# Bounding the residual entropy of a glass by calorimetry

**Student:** Entropy comes from integrating $C/T$ along a reversible path. A glass forms irreversibly, so how can calorimetry say anything about its entropy at absolute zero?

**Lecturer:** It gives two inequalities. These are the premises.

1. The sample is closed, at constant pressure, with a uniform temperature $T$. Heat capacities are molar and $C=dH/dT$ along the path followed.
2. The glass has an entropy that is a function of its state, and the Clausius inequality $dS\ge \delta Q/T$ holds, with $\delta Q$ the heat entering the sample.
3. The liquid is cooled from its melting point $T_m$ towards $T=0$ without crystallizing, then reheated to the same equilibrium liquid at $T_m$. The glass does not change between the two runs.
4. The crystal has zero entropy at $T=0$, and every $C/T$ is integrable there.

Let $S_0$ be the entropy of the glass at $T=0$. On cooling, the heat entering is $\delta Q=C_c\,dT$ with $dT<0$, so

$$S_0-S_{liq}(T_m)\ \ge\ -\int_0^{T_m}\frac{C_c}{T}\,dT .$$

On heating,

$$S_{liq}(T_m)-S_0\ \ge\ \int_0^{T_m}\frac{C_h}{T}\,dT .$$

Rearranged, the two statements are

$$S_{liq}(T_m)-\int_0^{T_m}\frac{C_c}{T}dT\ \le\ S_0\ \le\ S_{liq}(T_m)-\int_0^{T_m}\frac{C_h}{T}dT .$$

**Student:** You still need the absolute entropy of the liquid.

**Lecturer:** The crystal supplies it. Heat the crystal reversibly from zero and melt it at $T_m$:

$$S_{liq}(T_m)=\int_0^{T_m}\frac{C_{cr}}{T}dT+\Delta S_{fus}.$$

## Why the bounds differ

**Student:** Enthalpy is a state function. Both runs connect the same two states, so the areas under $C_c$ and $C_h$ agree. Shouldn't the bounds coincide?

**Lecturer:** Equal areas under $C$ do not imply equal areas under $C/T$. They do remove a term. For any fixed temperature $T_*$,

$$\int_0^{T_m}\frac{C_c-C_h}{T}dT=\int_0^{T_m}(C_c-C_h)\left(\frac1T-\frac1{T_*}\right)dT .$$

If the curves differ only in a narrow window around $T_*$, the window width enters once through the range of integration and once through the bracket. To get the coefficient we need a model of the structure.

**Student:** Which model?

**Lecturer:** One structural variable, the fictive temperature $T_f$, equal to $T$ in the equilibrium liquid. Write $C_g(T)$ for the heat capacity at frozen structure, and $\Delta C>0$ for the structural part, taken as constant. The premises are

$$dH=C_g\,dT+\Delta C\,dT_f,\qquad dS=\frac{C_g}{T}dT+\frac{\Delta C}{T_f}dT_f,\qquad \frac{dT_f}{dt}=\frac{T-T_f}{\tau(T)} .$$

At constant pressure $\delta Q=dH$. The entropy produced is therefore

$$dS-\frac{\delta Q}{T}=\Delta C\,\frac{T-T_f}{T\,T_f}\,dT_f=\Delta C\,\frac{(T-T_f)^2}{T\,T_f\,\tau}\,dt\ \ge 0 .$$

The model obeys the Clausius inequality, and its entropy production is quadratic in the lag $T-T_f$.

**Student:** Deep in the glass the lag is hundreds of kelvins in your picture. How can that be small?

**Lecturer:** There $\tau$ is so long that $T_f$ barely moves, and production needs both factors. Let me make that precise. Both runs use the same rate $q=|dT/dt|$. Take $\tau=\tau_*e^{-(T-T_*)/w}$ and define $T_*$ by $q\tau_*=w$. Below a fixed temperature $T_a$, with $0<T_a<T_*$, the structure is taken as completely frozen. Set

$$x=\frac{T-T_*}{w},\qquad y=\frac{T_f-T_*}{w},\qquad u=e^x,\qquad \theta=\frac{w}{T_*}.$$

We work in the limit $\theta\to0$ at fixed $T_*$, $T_a$ and $T_m$, so that $T_a$ and $T_m$ move to $x=-\infty$ and $x=+\infty$.

## Solving the two runs

**Student:** Start with cooling.

**Lecturer:** With $dT/dt=-q$ the rate law becomes $dy/dx=(y-x)e^x$, or

$$\frac{dy}{du}=y-\ln u .$$

The homogeneous solution $e^u$ is excluded because the run starts in equilibrium at high temperature. What remains, after one integration by parts, is

$$y_c=\int_u^\infty e^{u-v}\ln v\,dv=\ln u+F(u),\qquad F(u)=e^uE_1(u),\qquad E_1(u)=\int_u^\infty\frac{e^{-v}}{v}dv .$$

For small $u$, $E_1(u)=-\gamma-\ln u+O(u)$, where $\gamma$ is Euler's constant. So $y_c\to-\gamma$, and the glass is left with the fictive temperature

$$T_{f0}=T_*-\gamma w .$$

**Student:** And heating starts from that value?

**Lecturer:** Yes. The sign of $dT/dt$ flips, giving $dy/du=\ln u-y$. Put $z=y-\ln u$. Then $(e^uz)'=-e^u/u$, so $e^uz=K-\mathrm{Ei}(u)$, where $\mathrm{Ei}$ is the exponential integral, with derivative $e^u/u$ and small-$u$ form $\gamma+\ln u+O(u)$. The starting value $y=-\gamma$ forces $K=0$:

$$y_h=\ln u-G(u),\qquad G(u)=e^{-u}\,\mathrm{Ei}(u).$$

**Student:** $\mathrm{Ei}(u)$ is negative for small $u$. Does your glass lose structural enthalpy while being heated?

**Lecturer:** It does. There $T_f$ still exceeds $T$, so $T_f$ falls and $C_h$ drops below $C_g$. Production stays positive because the lag enters squared.

The solutions $y_c$ and $y_h$ give the structural part of the heat capacity, $(C-C_g)/\Delta C=dT_f/dT$, plotted here against $x$ for cooling and heating at the same rate; in these scaled variables no other parameter enters. The cooling curve rises steadily towards the liquid value 1, while the heating curve first dips below zero, then overshoots 1 and returns to it from above.

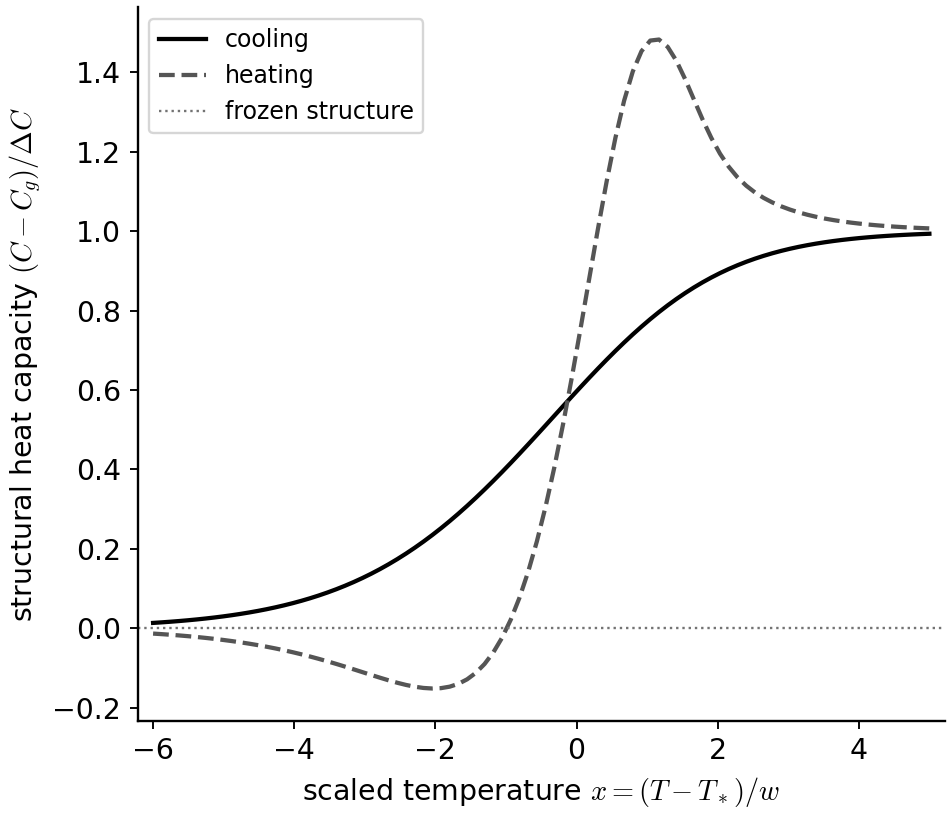

## The size of the gap

**Lecturer:** The lag is $wF$ in magnitude on cooling and $w|G|$ on heating. In the production formula $1/(T\,T_f)$ stays bounded down to $T_a$ and tends to $1/T_*^2$ at fixed $x$. Since $F^2$ and $G^2$ are integrable, dominated convergence gives the leading terms

$$\Sigma_c=\Delta C\,\theta^2\int_0^\infty F^2du,\qquad \Sigma_h=\Delta C\,\theta^2\int_0^\infty G^2du .$$

Here $\Sigma_c$ is the distance from the lower bound up to $S_0$, and $\Sigma_h$ the distance from $S_0$ up to the upper bound.

**Student:** Can you do those integrals, or do we wave at them?

**Lecturer:** We can do them. Substituting $v=u(1+s)$ gives $F(u)=\int_0^\infty e^{-us}/(1+s)\,ds$. Square it and integrate over $u$, then over the second variable $t$:

$$\int_0^\infty F^2du=\int_0^\infty\!\!\int_0^\infty\frac{ds\,dt}{(1+s)(1+t)(s+t)}=\int_0^\infty\frac{\ln s}{s^2-1}ds .$$

The map $s\to1/s$ folds the range above 1 onto the range below it. Expanding $1/(1-s^2)$ in a geometric series then gives

$$2\int_0^1\frac{-\ln s}{1-s^2}ds=2\sum_{n=0}^\infty\frac1{(2n+1)^2}=\frac{\pi^2}{4}.$$

**Student:** $G$ has no such convergent representation. The denominator would vanish.

**Lecturer:** So use a contour. The function $f(z)=e^zE_1(z)$ is analytic in the upper half-plane, behaves as $1/z$ at large $|z|$, and has only a logarithmic singularity at the origin. The integral of $f^2$ along the upper side of the real axis is therefore zero. On the positive axis $f=F$. On the upper side of the negative axis, at $z=-u$, $f=-(G+i\pi e^{-u})$. The real part of the result reads

$$\int_0^\infty F^2du+\int_0^\infty G^2du-\pi^2\int_0^\infty e^{-2u}du=0 .$$

The last integral is $1/2$, so the first two sum to $\pi^2/2$, and each equals $\pi^2/4$. Hence, to leading order,

$$\Sigma_c=\Sigma_h=\frac{\pi^2}{4}\Delta C\left(\frac{w}{T_*}\right)^2,\qquad \text{gap}=\frac{\pi^2}{2}\Delta C\left(\frac{w}{T_*}\right)^2 .$$

The gap is second order in the lag scale $w$, and $S_0$ sits midway between the bounds to that order.

## The value between the bounds

**Student:** Fine, but what is $S_0$ itself?

**Lecturer:** Integrate the model's $dS$ from the glass at $T=0$, with $T_f=T_{f0}$, to the liquid at $T_m$, and insert the crystal's expression for $S_{liq}(T_m)$:

$$S_0=\Delta S_{fus}+\int_0^{T_m}\frac{C_{cr}-C_g}{T}dT-\int_{T_{f0}}^{T_m}\frac{\Delta C}{T}dT .$$

Now add the premise $C_g=C_{cr}$. The middle term vanishes, and $\Delta C$ becomes $\Delta C_p=C_{liq}-C_{cr}$:

$$S_0=\Delta S_{fus}-\int_{T_{f0}}^{T_m}\frac{\Delta C_p}{T}dT .$$

**Student:** Lower $T_{f0}$ far enough and that turns negative.

**Lecturer:** The temperature where the extrapolated expression reaches zero is the Kauzmann temperature $T_K$. For constant $\Delta C_p$,

$$T_K=T_m\,e^{-\Delta S_{fus}/\Delta C_p},\qquad S_0=\Delta C_p\ln\frac{T_{f0}}{T_K}.$$

This defines $T_K$ by extrapolation. Nothing here derives a phase transition at that temperature.

## A model memory glass

**Student:** Put numbers in.

**Lecturer:** Take a model glass layer for a phase-change memory cell, with amounts per mole of atoms. Every parameter is assumed:

| Assumed parameter | Value |
|---|---|
| $T_m$ | 900 K |
| $\Delta S_{fus}$ | 12 J/(mol K) |
| $\Delta C_p$ | 15 J/(mol K) |
| $T_*$ at the chosen rate | 450 K |
| $w$ | 8 K |
| $T_a$ | 225 K |

The Kauzmann temperature is 404.4 K and the frozen fictive temperature is 445.4 K. The residual entropy follows as

$S_0=$ 1.4481 J/(mol K).

Each bound lies 0.0117 J/(mol K) away to leading order, so the formula puts the bounds at 1.4364 and 1.4598 J/(mol K).

**Student:** That uses the small-$\theta$ expansion. What if I integrate the heat capacities directly?

**Lecturer:** Use $C_c=C_g+\Delta C_p\,uF$ and $C_h=C_g+\Delta C_p\,uG$ between $T_a$ and $T_m$, keeping the full factor $1/T$. The calorimetric bounds become

1.4360 J/(mol K) $\le S_0\le$ 1.4600 J/(mol K).

They enclose the value of $S_0$ above, and each distance agrees with the leading-order formula to within a tenth. For this model, the irreversible cooling and heating runs fix the residual entropy to an interval of 0.0240 J/(mol K).